Response of a Krylov-reduced thermal model of a single-core processor

QUESTION

A thermal network obeys

C dT/dt + G T = B p,  y = BᵀT,  (1)

where T holds the temperature rises of the nodes above the coolant, p the input powers and y the outputs. The capacitance matrix C and the conductance matrix G are constant, real, symmetric and positive definite. With T = 0 at t = 0, the Laplace transform gives the transfer function H(s) = Bᵀ(G + sC)⁻¹B. For a real expansion point s₀ ≥ 0 put

σ = s − s₀,  K = G + s₀C,  A = K⁻¹C,  X = K⁻¹B.

Since G + sC = K(I + σA), the expansion about s₀ is H = Σ (−σ)ᵏ mₖ, with the moments mₖ = BᵀAᵏX, k = 0, 1, 2, … Let the linearly independent columns of V span the block Krylov space of X, AX, …, A^(q−1)X. The Galerkin model of q steps is

Ĉ dz/dt + Ĝ z = B̂ p,  ŷ = B̂ᵀz,  (2)

with Ĉ = VᵀCV, Ĝ = VᵀGV and B̂ = VᵀB. A hat marks a quantity of this reduced model.

The processor is a model die of assumed area S = 100 mm² and assumed thickness L = 0.5 mm. Its conductivity is that of silicon, κ = 130 W/(m K) (compiled value, Ioffe Institute), taken as constant. Its heat capacity per volume is assumed to be c_v = 1.6 J/(cm³ K). The back face is cooled with an assumed heat-transfer coefficient h = 10 W/(cm² K), and the other faces are adiabatic. All numerical results belong to this model.

The die is cut into N = 10 equal slices parallel to the back face, each a node of capacity c = c_v S L/N. Neighbouring nodes are joined by the resistance r = L/(NκS), and node N is joined to the coolant by r/2 + 1/(hS). The core fills slice 1 and receives the single input power uniformly. The output is its mean temperature rise T₁, so B = (1, 0, …, 0)ᵀ serves for both input and output.

1. Show that (2) is stable and passive and matches the first 2q moments. Find the sign and the leading term of its error.

2. Evaluate the baseline model, q = 1 and s₀ = 0.

3. Predict the sign and size of the effect of each change below, starting from the baseline each time, and then calculate it.

(a) The number of steps is raised to two.
(b) The expansion point is moved to s₀ > 0.
(c) The heat capacity is doubled, for one step and for two.
(d) The coefficient h is doubled and the basis V is rebuilt.
(e) The coefficient h is doubled and the old basis is kept.
(f) The output is moved from the core to slice N.

SOLUTION

1. The general result

Stability. For z ≠ 0 the vector Vz is nonzero, so zᵀĈz and zᵀĜz are positive. The modes of (2) satisfy Ĝz = λĈz and vary as exp(−λt), with λ = zᵀĜz/zᵀĈz > 0. Every mode decays.

Passivity. A model is called passive here if it has a storage function U ≥ 0, zero at rest, whose rate of growth does not exceed the product of input and output. Take U = zᵀĈz/2. Multiplying (2) by zᵀ gives

dU/dt = pᵀŷ − zᵀĜz ≤ pᵀŷ.

Both arguments hold for any V with independent columns.

Sign of the error. Take a real s for which G + sC is positive definite; this includes all s ≥ 0 and a neighbourhood of s₀. Define the norm ‖v‖² = vᵀ(G + sC)v. For a fixed real input vector a, the full and reduced temperature fields are

x = (G + sC)⁻¹Ba,  x̂ = V(Ĝ + sĈ)⁻¹B̂a.

They satisfy Vᵀ(G + sC)(x − x̂) = 0, so x̂ is the orthogonal projection of x on the span of V in this norm. Also aᵀHa = ‖x‖² and aᵀĤa = ‖x̂‖². The theorem of Pythagoras then gives

aᵀ(H − Ĥ)a = ‖x − x̂‖² = min ‖x − v‖² ≥ 0,  (3)

where the minimum is over all v in the span of V. Equation (3), too, holds for any V with independent columns.

Order of the error. The field obeys x = Xa − σAx. Substituting this relation into itself gives

x = [I − σA + … + (−σA)^(q−1)]Xa + (−σA)^q x.

The first term lies in the Krylov space and can be absorbed in v. Hence

aᵀ(H − Ĥ)a = σ^(2q) min ‖A^q x − v‖².  (4)

The minimum stays bounded as σ → 0, so the Taylor coefficients of orders 0 to 2q − 1 vanish for every a. Because H − Ĥ is symmetric, the coefficient matrices themselves vanish:

m̂ₖ = mₖ for k = 0, 1, …, 2q − 1.  (5)

The field is matched through q orders, and the output error is the squared norm of the field error, which doubles the count.

Leading term. For one input write E_q(s) = H(s) − Ĥ(s), and let ≈ denote the leading term in the small variable. As σ → 0, the minimum in (4) tends to the squared distance D_q of A^q X from the Krylov space, measured with K. Since KA = C is symmetric, the scalar products of the Krylov vectors are (AⁱX)ᵀK(AʲX) = m_(i+j). A squared distance from a span of independent vectors is a ratio of Gram determinants, so

E_q ≈ D_q σ^(2q),  D_q = Δ_(q+1)/Δ_q,  (6)

where Δ_n is the determinant of the matrix m_(i+j) with i, j = 0, …, n − 1. In particular D₁ = m₂ − m₁²/m₀.

For one step, V = X gives B̂ = m₀, Ĝ + s₀Ĉ = m₀ and Ĉ = m₁, so

Ĥ(s) = m₀²/(m₀ + σm₁).  (7)

2. The baseline

The slices have r = 0.00385 K/W and c = 8 mJ/K, and 1/(hS) = 0.100 K/W. The resistance from node i to the coolant is

ρ_i = (N − i + 1/2) r + 1/(hS).

Steady heat injected at node j flows toward the coolant and leaves the nodes before j at the temperature of j. Therefore (G⁻¹)_ij = ρ_max(i,j), and at s₀ = 0 the entries of X are the ρ_i. It follows that

m₀ = ρ₁,  m₁ = XᵀCX = c Σ ρ_i².

Equation (7) becomes Ĥ = m₀/(1 + sτ). Here m₀ is the steady thermal resistance, and τ = m₁/m₀ is the mean delay, the centroid in time of the impulse response.

Write ρ_i = m₀ − d_i with d_i = (i − 1)r. The averages over the slices are ⟨d⟩ = (N − 1)r/2 and ⟨d²⟩ = (N − 1)(2N − 1)r²/6, and

τ = Nc (m₀ − 2⟨d⟩ + ⟨d²⟩/m₀).  (8)

The values are m₀ = 0.1365 K/W and τ = 8.40 ms. The moments up to m₄, inserted in (6), give D₁ = 0.731 K ms²/W and D₂ = 0.00999 K ms⁴/W. From here on, mₖ and D_q without an argument mean these baseline values.

3. The changes

(a) Two steps instead of one

Reasoning. The new Krylov space contains the old one, so the minimum in (3) cannot rise: 0 ≤ E₂ ≤ E₁ for all real s ≥ 0. The number of matched moments goes from two to four. By (6), the error changes from D₁s² to D₂s⁴ at small s, that is, by the factor (D₂/D₁)s². At s = 0.001 ms⁻¹ this predicted factor is 1.37 × 10⁻⁸.

Calculation. Solving the full and reduced systems and evaluating ‖x − x̂‖² gives the following errors, in K/W.

q = 1, s = 0.001 ms⁻¹: predicted 7.31 × 10⁻⁷, calculated 7.18 × 10⁻⁷
q = 2, s = 0.001 ms⁻¹: predicted 9.99 × 10⁻¹⁵, calculated 9.81 × 10⁻¹⁵
q = 1, s = 0.01 ms⁻¹: predicted 7.31 × 10⁻⁵, calculated 6.17 × 10⁻⁵
q = 2, s = 0.01 ms⁻¹: predicted 9.99 × 10⁻¹¹, calculated 8.36 × 10⁻¹¹

All four errors are positive, and the calculated factor at the smaller s is 1.37 × 10⁻⁸. The two-step model has the time constants 9.05 ms and 0.214 ms, both positive as stability requires.

The error E_q of the one-step and two-step models is plotted against real s for the baseline die and s₀ = 0, together with the leading terms D₁s² and D₂s⁴ from (6). At small s the errors follow these lines, with slopes 2 and 4 on the logarithmic axes, and they bend below them as s approaches 1/τ = 0.119 ms⁻¹. E₂ stays below E₁ throughout, but the gain from the second step shrinks as s grows.

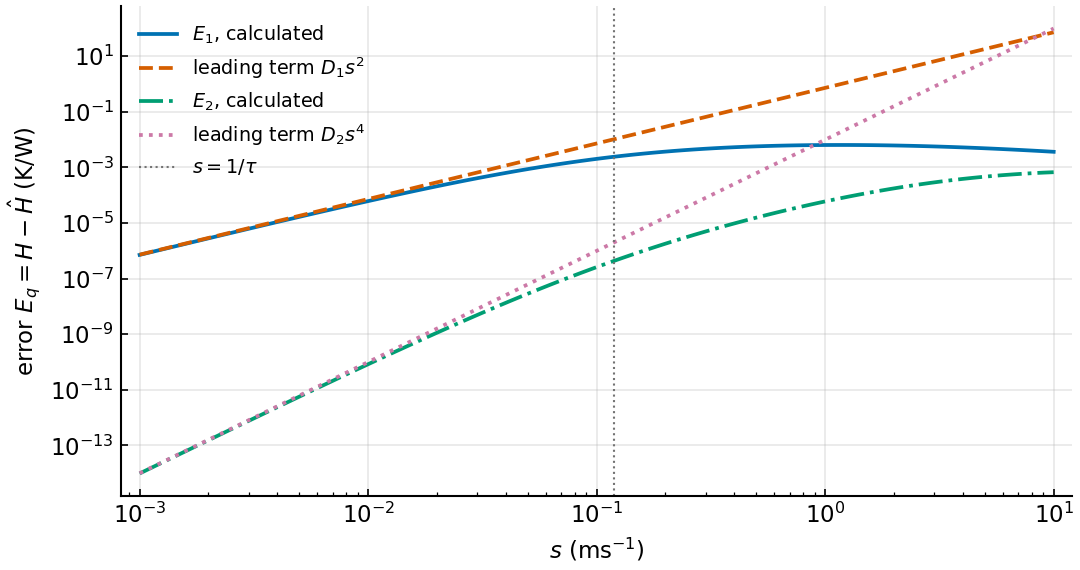

(b) Expansion point moved to s₀ > 0

Reasoning. The error now vanishes at s₀, and the steady state lies at σ = −s₀. By (3), the reduced steady resistance cannot exceed the true one. As s₀ → 0, the matrix A and the Krylov space tend to their baseline forms, so the minimum in (4) at s = 0 tends to D₁. The predicted deficit is

m₀ − Ĥ(0) ≈ D₁s₀².

The steady core temperature therefore comes out too low, by an amount quadratic in a small shift.

Calculation. With the moments taken about the new point, (7) gives Ĥ(0) = m₀(s₀)²/[m₀(s₀) − s₀m₁(s₀)]. The deficits, in K/W, are

s₀ = 0.01 ms⁻¹: predicted 7.31 × 10⁻⁵, calculated 7.18 × 10⁻⁵
s₀ = 0.1 ms⁻¹: predicted 0.00731, calculated 0.00592

The second deficit is 4.3 % of the steady resistance. For s₀ → ∞ the direction of X tends to that of C⁻¹B, which is node 1 alone. Then Ĥ(0) tends to 1/G₁₁ = r, which is 2.8 % of the true resistance.

(c) Heat capacity doubled

Reasoning. At s₀ = 0 the replacement C → 2C leaves X unchanged and doubles A. The Krylov vectors are rescaled and their span is the same. Both transfer functions are then evaluated at 2s in place of s, so mₖ → 2ᵏmₖ. The steady resistance is unchanged, and every time constant doubles. By (6), the error at a fixed small s grows by the factor 2^(2q), which is 4 for one step and 16 for two.

Calculation. Projecting the network with doubled C gives the one-step time constant 16.8 ms. At s = 0.001 ms⁻¹ the error grows by the factor 3.93 for q = 1 and by 15.7 for q = 2.

(d) Cooling doubled, basis rebuilt

Reasoning. A prime marks a quantity at the doubled h. Every ρ_i falls by δ = 1/(2hS) = 0.0500 K/W, while the d_i stay the same. By (5), the rebuilt one-step model has the zeroth and first moments of the changed network. Its resistance is therefore m₀′ = m₀ − δ, and (8) gives

τ′ − τ = −Ncδ [1 − ⟨d²⟩/(m₀m₀′)].

Each d_i is smaller than both m₀′ and m₀, so the bracket lies between 0 and 1. The time constant falls, by less than Ncδ = 4 ms. The formula predicts a fall of 3.86 ms.

Calculation. Assembling G′, solving for the new X and projecting gives the resistance 0.0865 K/W and the time constant 4.54 ms. The resistance has fallen by 0.0500 K/W and the time constant by 3.86 ms, as predicted.

(e) Cooling doubled, old basis kept

Reasoning. The old vector X is not proportional to the new steady field, whose entries are ρ_i − δ. The premise of (5) is lost, but (3) still holds, so the reduced resistance is too low.

For the size, note that G changes in its last diagonal entry, by 1/ρ_N′ − 1/ρ_N, where ρ_N′ = ρ_N − δ. With V = X this gives B̂ = m₀ and Ĝ = m₀ + δρ_N/ρ_N′. Subtracting Ĥ(0) = B̂²/Ĝ from m₀ − δ and using m₀ − ρ_N = (N − 1)r gives

m₀′ − Ĥ(0) = δ² (N − 1) r/(m₀ρ_N′ + δρ_N).

The deficit is positive and of second order in δ. For the doubled h its predicted value is 0.00710 K/W.

Calculation. Projecting G′ on the old basis gives 0.0794 K/W against the true 0.0865 K/W. The deficit is 0.00710 K/W, or 8.2 %. The zeroth moment is no longer matched.

(f) Output moved to slice N

Reasoning. The output is now ℓᵀT with ℓ = (0, …, 0, 1)ᵀ, which differs from B. Its error ℓᵀ(x − x̂) is linear in the field error. By (3) and (4) the field error is of order σ^q, so the guarantee drops from 2q moments to q. The output error is no longer a squared norm, and (3) does not fix its sign.

Call the new transfer function F(s). Every entry in the last row of G⁻¹ equals ρ_N, so its first two moments are ℓᵀX = ρ_N and ℓᵀG⁻¹CX = ρ_N c Σ ρ_i. The true mean delay is

τ_N = c Σ ρ_i = Nc (m₀ − ⟨d⟩).

The reduced field is x̂ = X/(1 + sτ), so F̂ = ρ_N/(1 + sτ). This has the correct steady value, but it assigns the delay of the core to slice N. Subtracting (8) gives

τ_N − τ = Nc (⟨d⟩ − ⟨d²⟩/m₀) > 0,

where the sign follows from 0 ≤ d_i < m₀. The reduced mean delay is too short, by a predicted 1.14 ms, and

F − F̂ ≈ −ρ_N (τ_N − τ) s.

The error is negative and of first order in s. At s = 0.001 ms⁻¹ the prediction is −1.16 × 10⁻⁴ K/W.

Calculation. The full network gives τ_N = 9.54 ms against τ = 8.40 ms. At the same s it gives F − F̂ = −1.14 × 10⁻⁴ K/W, which is 160 times the error of the core output in magnitude and opposite to it in sign.

In all six cases Ĉ and Ĝ remain positive definite, so every reduced model is stable. In (a) to (e) the output is still B̂ᵀz, so those models are passive as well. In (a) to (d) the basis also spans the Krylov space of the network being reduced, and those models match 2q moments about their expansion point.